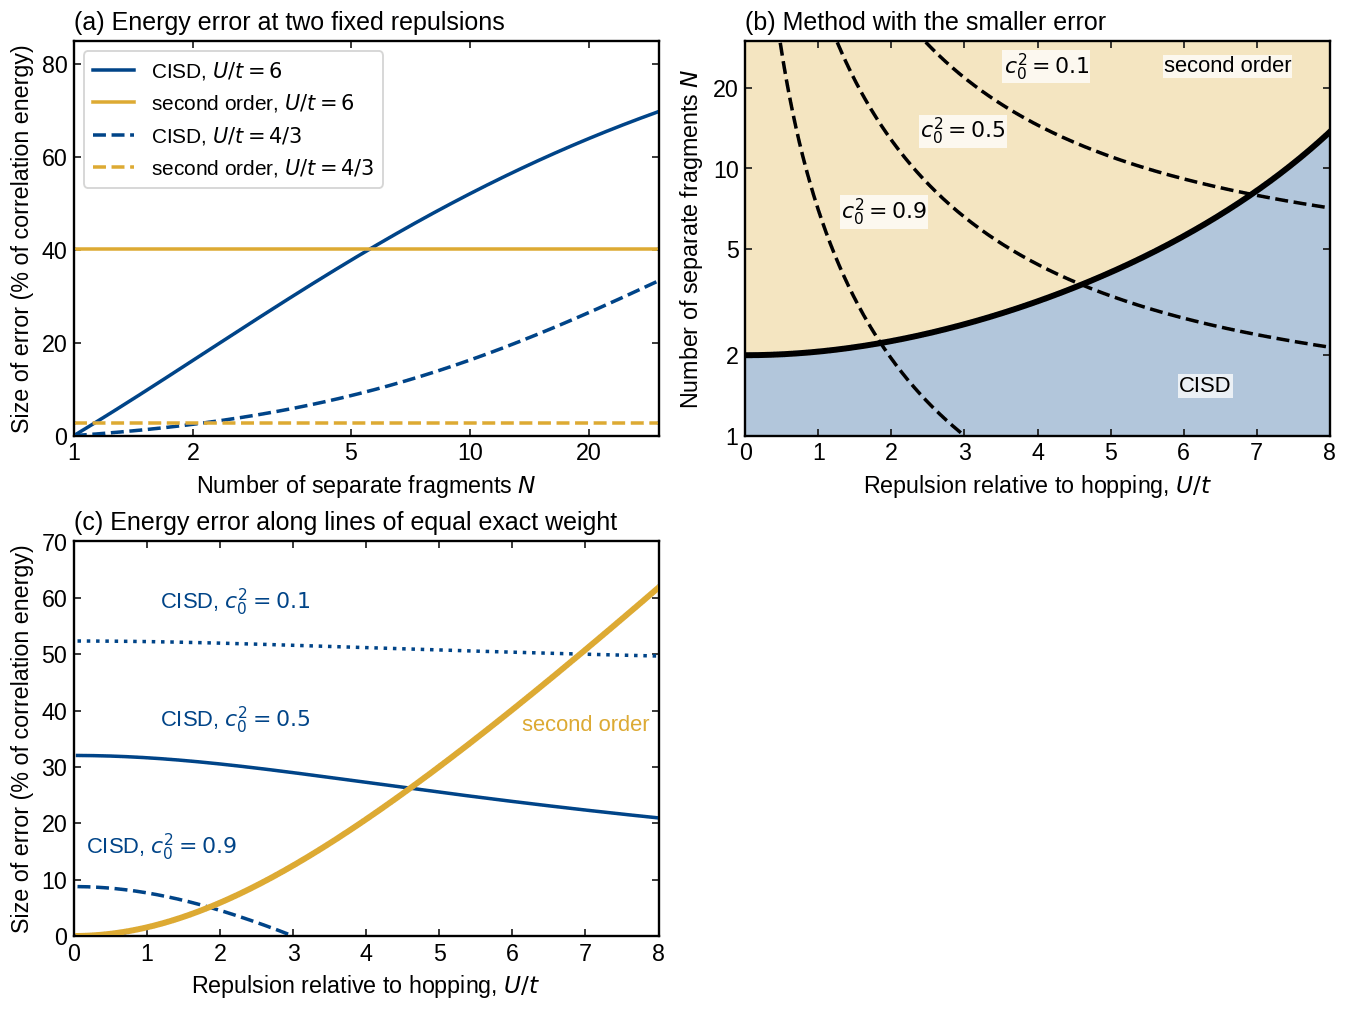

We have $N$ identical fragments that don't interact, each with two sites and two electrons: a Hubbard model with repulsion $U$ and hopping $t$. Two approximate methods are compared with its exact correlation energy. Which would you choose?

Start in panel (a) with the solid lines, $U/t=6$. Yellow, second-order perturbation theory, is flat: it adds up fragment energies, so its percentage error never changes. It gives about 140% of the correlation energy. Blue, CISD, allows single and double excitations from one determinant. That is exact for one fragment, but with more it misses pairs excited simultaneously on different fragments, and it recovers too little.

Find where the solid lines cross. Only whole fragments exist, so take the integers on either side: adding that one fragment changes your choice.

Now panel (b). The thick curve is this crossing for every repulsion. Follow it to the left edge. Why does it start at that height? For weak repulsion, set $x=(U/8t)^2$. To leading order, second order overshoots by a fraction $x$, and CISD falls short by $(N-1)x$. Equate them:

$$N-1=1.$$

The repulsion has cancelled. Weakening the correlation shrinks both errors, but it doesn't rescue CISD for three fragments. Strengthening it does: go along the height $N=3$ until you enter the blue region.

Could the reference weight $c_0^2$, the share of the Hartree–Fock determinant in the exact state, make the choice for us? Follow the middle dashed line, $c_0^2=0.5$. It passes through both regions. Panel (c) shows the price along that line. At $U/t=2$, with about 13 fragments, CISD is off by some 31% and second order by 6%. At $U/t=8$, with about two fragments, it's 21% against 62%.

So ask two questions: how many fragments, and how strongly is each one correlated? For many weak ones, take second order; for a few strong ones, CISD. The weight folds both answers into one number, and the choice needs them separately.